\section*{Nested variance components for lot, wafer and site}

\subsection*{Model and conventions}

A film property is read at $n$ sites on each of $b$ wafers from each of $a$ lots, with $a,b,n\ge 2$. The reading at site $k$ of wafer $j$ in lot $i$ is
\begin{equation}
y_{ijk}=\mu+L_i+W_{ij}+S_{ijk}.
\label{eq:model}
\end{equation}
The premises are these.
\begin{itemize}
\item The constant $\mu$ is the process mean.
\item The effects $L_i$, $W_{ij}$ and $S_{ijk}$ are random, with mean zero and finite variances $v_L$, $v_W$ and $v_S$.
\item Any two different effects are uncorrelated, whether they belong to the same level or to different levels.
\item The design is balanced: every lot has $b$ wafers and every wafer has $n$ sites.
\end{itemize}
No normal distribution is assumed. The site effect $S_{ijk}$ contains everything that changes from one reading to the next on a wafer, including the error of the reading.

A bar denotes an average over the missing indexes: $\bar y_{ij}$ is a wafer mean, $\bar y_i$ a lot mean and $\bar y$ the grand mean. The mean squares are
\begin{equation}
M_S=\frac{1}{ab(n-1)}\sum_{i,j,k}(y_{ijk}-\bar y_{ij})^2,
\label{eq:ms}
\end{equation}
\begin{equation}
M_W=\frac{n}{a(b-1)}\sum_{i,j}(\bar y_{ij}-\bar y_i)^2,
\label{eq:mw}
\end{equation}
\begin{equation}
M_L=\frac{bn}{a-1}\sum_{i}(\bar y_i-\bar y)^2 .
\label{eq:ml}
\end{equation}

\subsection*{Statement}

\textbf{(a) Expected mean squares.}
\begin{equation}
E[M_S]=v_S,
\label{eq:es}
\end{equation}
\begin{equation}
E[M_W]=v_S+n\,v_W,
\label{eq:ew}
\end{equation}
\begin{equation}
E[M_L]=v_S+n\,v_W+bn\,v_L .
\label{eq:el}
\end{equation}

\textbf{(b) Unbiased estimators.}
\begin{equation}
\hat v_S=M_S,\qquad \hat v_W=\frac{M_W-M_S}{n},\qquad \hat v_L=\frac{M_L-M_W}{bn}.
\label{eq:est}
\end{equation}

\textbf{(c) Variance of a lot mean and of a single reading.}
\begin{equation}
\mathrm{Var}(\bar y_i)=v_L+\frac{v_W}{b}+\frac{v_S}{bn},
\label{eq:lotmean}
\end{equation}
\begin{equation}
\sigma_T^2=\mathrm{Var}(y_{ijk})=v_L+v_W+v_S .
\label{eq:single}
\end{equation}

\textbf{(d) Capability indices.} Let $d$ be the distance from $\mu$ to the nearer specification limit, with $\mu$ between the limits. The convention here is that $P_{pk}$ uses the total standard deviation of single readings, while $C_{pk}$ uses the standard deviation within a subgroup. With the lot as subgroup,
\begin{equation}
P_{pk}=\frac{d}{3\sqrt{v_L+v_W+v_S}},\qquad
C_{pk}=\frac{d}{3\sqrt{v_W+v_S}} .
\label{eq:index}
\end{equation}
The variance (\ref{eq:single}) therefore enters $P_{pk}$. It enters $C_{pk}$ if that symbol is instead defined with the total standard deviation.

\textbf{(e) Pooled sample variance.} The quantity
\begin{equation}
s^2=\frac{1}{abn-1}\sum_{i,j,k}(y_{ijk}-\bar y)^2
\label{eq:pooled}
\end{equation}
has the expectation
\begin{equation}
E[s^2]=v_S+\frac{n(ab-1)}{abn-1}\,v_W+\frac{bn(a-1)}{abn-1}\,v_L .
\label{eq:epooled}
\end{equation}
It lies below $\sigma_T^2$ if $v_W$ or $v_L$ is positive.

\subsection*{Proof}

\textbf{Lemma.} Let $x_1,\dots,x_m$ be uncorrelated, with common mean $\xi$ and common variance $v$, and let $\bar x$ be their average. Then
\begin{equation}
E\Big[\sum_{r=1}^m(x_r-\bar x)^2\Big]=(m-1)\,v .
\label{eq:lemma}
\end{equation}
To prove it, write $x_r-\xi=(x_r-\bar x)+(\bar x-\xi)$, square and sum over $r$. The cross term vanishes because $\sum_r(x_r-\bar x)=0$, so
\begin{equation}
\sum_r(x_r-\bar x)^2=\sum_r(x_r-\xi)^2-m(\bar x-\xi)^2 .
\end{equation}
The first sum on the right has expectation $mv$. Since the $x_r$ are uncorrelated, $\bar x$ has variance $v/m$, and the last term has expectation $v$. The difference is $(m-1)v$.

\textbf{Site level.} Within one wafer, $\mu$, $L_i$ and $W_{ij}$ are common to all readings and cancel:
\begin{equation}
y_{ijk}-\bar y_{ij}=S_{ijk}-\bar S_{ij}.
\end{equation}
The lemma with $m=n$ and $v=v_S$ gives $(n-1)v_S$ for each wafer. Summing over $ab$ wafers and dividing by $ab(n-1)$ gives (\ref{eq:es}).

\textbf{Wafer level.} Averaging (\ref{eq:model}) over the sites gives
\begin{equation}
\bar y_{ij}=\mu+L_i+W_{ij}+\bar S_{ij},\qquad \mathrm{Var}(\bar S_{ij})=\frac{v_S}{n}.
\label{eq:wafermean}
\end{equation}
Within one lot, $\mu+L_i$ cancels from $\bar y_{ij}-\bar y_i$. What remains is the deviation of $x_j=W_{ij}+\bar S_{ij}$ from its average over $j$. These $x_j$ are uncorrelated for different wafers and have variance $v_W+v_S/n$. The lemma with $m=b$ gives
\begin{equation}
E\Big[\sum_j(\bar y_{ij}-\bar y_i)^2\Big]=(b-1)\Big(v_W+\frac{v_S}{n}\Big).
\end{equation}
Summing over $a$ lots and multiplying by $n/[a(b-1)]$ gives (\ref{eq:ew}).

\textbf{Lot level.} Averaging (\ref{eq:wafermean}) over the wafers gives
\begin{equation}
\bar y_i=\mu+L_i+\frac1b\sum_j W_{ij}+\frac{1}{bn}\sum_{j,k}S_{ijk}.
\end{equation}
All terms are uncorrelated, so their variances add. The second average contains $b$ wafer effects and the third $bn$ site effects, which gives (\ref{eq:lotmean}). Means of different lots share no effect and are uncorrelated. The lemma with $m=a$ then gives
\begin{equation}
E\Big[\sum_i(\bar y_i-\bar y)^2\Big]=(a-1)\Big(v_L+\frac{v_W}{b}+\frac{v_S}{bn}\Big),
\end{equation}
and multiplication by $bn/(a-1)$ gives (\ref{eq:el}).

\textbf{Estimators.} Subtracting (\ref{eq:es}) from (\ref{eq:ew}) leaves $n\,v_W$, and subtracting (\ref{eq:ew}) from (\ref{eq:el}) leaves $bn\,v_L$. Division by $n$ and by $bn$ shows that the expressions (\ref{eq:est}) have the expectations $v_S$, $v_W$ and $v_L$. An estimate is negative when the mean square of its own level is smaller than that of the level below.

\textbf{Single reading.} The three effects in (\ref{eq:model}) are uncorrelated, so their variances add to (\ref{eq:single}). The deviation from the level $\mu+L_i$ of the reading's own lot is $W_{ij}+S_{ijk}$, with variance $v_W+v_S$. This is the within-lot variance in (\ref{eq:index}). Because it does not exceed $\sigma_T^2$, one has $C_{pk}\ge P_{pk}$ whenever it is positive.

\textbf{Shared effects.} Two sites on one wafer share $L_i$ and $W_{ij}$, so their readings have covariance $v_L+v_W$. Two readings from different wafers of one lot share $L_i$ and have covariance $v_L$. Hence the variance of a lot mean exceeds the value $\sigma_T^2/(bn)$ for uncorrelated readings by
\begin{equation}
\mathrm{Var}(\bar y_i)-\frac{\sigma_T^2}{bn}
=\frac{bn-1}{bn}\,v_L+\frac{n-1}{bn}\,v_W .
\label{eq:excess}
\end{equation}

\textbf{Pooled variance.} Split the deviation from the grand mean as
\begin{equation}
y_{ijk}-\bar y=(\bar y_i-\bar y)+(\bar y_{ij}-\bar y_i)+(y_{ijk}-\bar y_{ij}).
\end{equation}
Square and sum over all readings. The last bracket sums to zero over $k$ and the middle one sums to zero over $j$, so all cross terms vanish:
\begin{equation}
(abn-1)s^2=(a-1)M_L+a(b-1)M_W+ab(n-1)M_S .
\label{eq:split}
\end{equation}
Now insert (\ref{eq:es}), (\ref{eq:ew}) and (\ref{eq:el}). The coefficient of $v_S$ is $(a-1)+a(b-1)+ab(n-1)=abn-1$. The coefficient of $v_W$ is $n[(a-1)+a(b-1)]=n(ab-1)$, and that of $v_L$ is $bn(a-1)$. Division by $abn-1$ gives (\ref{eq:epooled}). Since $n>1$ and $bn>1$, both fractions there are smaller than 1, which proves the last claim of (e).

\subsection*{Transfer to a gauge study}

An ellipsometer reads the film thickness at one marked spot on each of $a$ wafers. Each wafer is loaded $b$ times, and during each load the reading is repeated $n$ times. The model is
\begin{equation}
y_{ijk}=\mu+P_i+R_{ij}+E_{ijk},
\label{eq:gauge}
\end{equation}
where $P_i$ is the deviation of the film on wafer $i$ from the mean. The reload effect $R_{ij}$ is the part of the error that stays constant during a load and is drawn anew at the next one. The repeat effect $E_{ijk}$ is drawn anew at each reading. The variances are $v_P$, $v_R$ and $v_E$.

Equation (\ref{eq:gauge}) has the form of (\ref{eq:model}). Under the same premises all results carry over, with wafer, reload and repeat in the places of lot, wafer and site. For a given wafer, the error of one reading is $R_{ij}+E_{ijk}$, with the gauge variance
\begin{equation}
\sigma_g^2=v_R+v_E .
\label{eq:gv}
\end{equation}
The error of a wafer mean over $b$ loads with $n$ repeats each has the variance
\begin{equation}
\sigma_m^2=\frac{v_R}{b}+\frac{v_E}{bn}.
\label{eq:gmean}
\end{equation}
As $n$ grows at fixed $b$, this tends to $v_R/b$: repeats do not average out the reload effect. At a fixed number $N=bn$ of readings per wafer it equals $v_R/b+v_E/N$, which falls with rising $b$ if $v_R>0$.

\subsection*{Numerical illustration}

A model gauge study has $a=4$ wafers, $b=3$ loads and $n=2$ repeats. The constructed readings, in nm, are as follows.

\begin{center}
\begin{tabular}{cccc}
Wafer & Load 1 & Load 2 & Load 3\\ \hline
1 & 10.01, 10.05 & 10.07, 10.05 & 9.99, 10.01\\
2 & 10.21, 10.19 & 10.15, 10.17 & 10.18, 10.18\\
3 & 9.87, 9.89 & 9.93, 9.91 & 9.90, 9.90\\
4 & 10.08, 10.10 & 10.11, 10.15 & 10.06, 10.04
\end{tabular}
\end{center}

The wafer means are 10.03, 10.18, 9.90 and 10.09 nm, and the grand mean is 10.05 nm. For a pair of repeats, the sum of squared deviations from the pair's mean is half the squared difference. The mean squares (\ref{eq:ms}), (\ref{eq:mw}) and (\ref{eq:ml}) become
\begin{equation}
M_E=0.000267\ \mathrm{nm}^2,\quad
M_R=0.001650\ \mathrm{nm}^2,\quad
M_P=0.082800\ \mathrm{nm}^2 .
\end{equation}
The estimators (\ref{eq:est}) give
\begin{equation}
\hat v_E=0.000267\ \mathrm{nm}^2,\quad
\hat v_R=0.000692\ \mathrm{nm}^2,\quad
\hat v_P=0.013525\ \mathrm{nm}^2 .
\end{equation}
The estimated reload variance is larger than the repeat variance. From (\ref{eq:gv}), the gauge standard deviation of a single reading is 0.0310 nm. From (\ref{eq:single}), the total standard deviation is 0.120 nm, and the gauge contributes 6.62\% of the total variance. The pooled sample variance (\ref{eq:pooled}) is 0.011513 nm$^2$, below the sum of the components, 0.014483 nm$^2$.

Let the specification limits be 9.5 nm and 10.5 nm, which are assumed values. With the grand mean as estimate of $\mu$, the upper limit is the nearer one, at $d=0.45$ nm. Then
\begin{equation}
P_{pk}=\frac{d}{3\sqrt{\hat v_P+\hat v_R+\hat v_E}}=1.25.
\end{equation}
With the wafer as subgroup, the within-subgroup variance is the gauge variance, and $C_{pk}=d/(3\hat\sigma_g)=4.85$. This larger index contains no variation of the film between wafers.

For six readings per wafer, (\ref{eq:gmean}) gives an error standard deviation of 0.0166 nm with three loads of two repeats, and of 0.0271 nm with one load of six repeats.

The error standard deviation $\sigma_m$ of a wafer mean is plotted against the number $N=bn$ of readings per wafer, drawn as continuous, for one and for three loads, with the variances fixed at the estimates $\hat v_R=0.000692$ nm$^2$ and $\hat v_E=0.000267$ nm$^2$. With more repeats each curve falls only towards its limit $\sqrt{\hat v_R/b}$, marked by a horizontal line. The limit for one load, 0.0263 nm, lies above the whole curve for three loads.

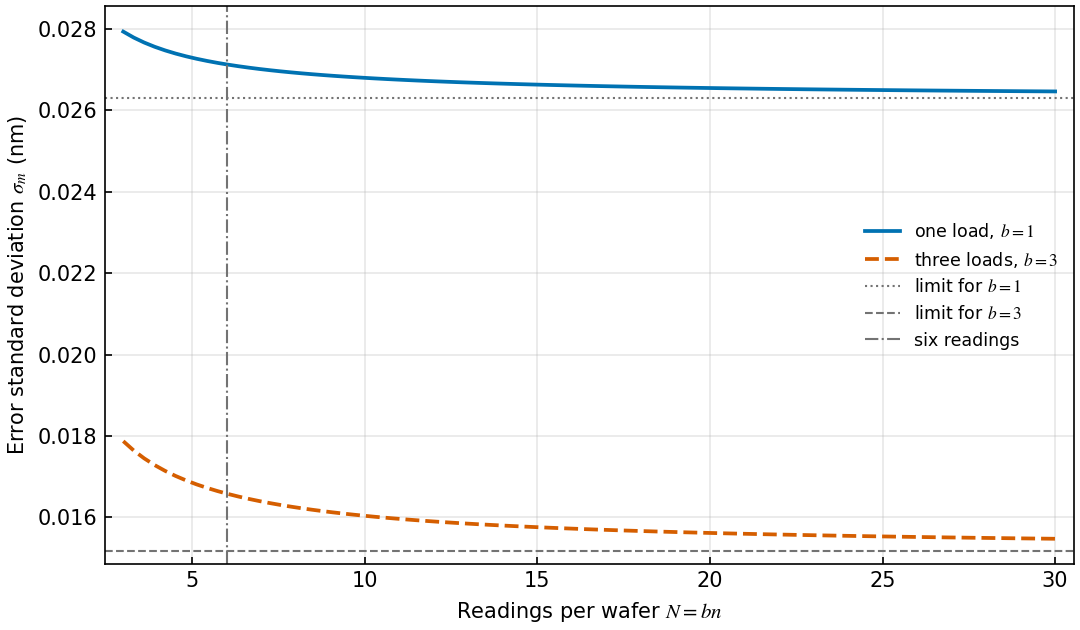

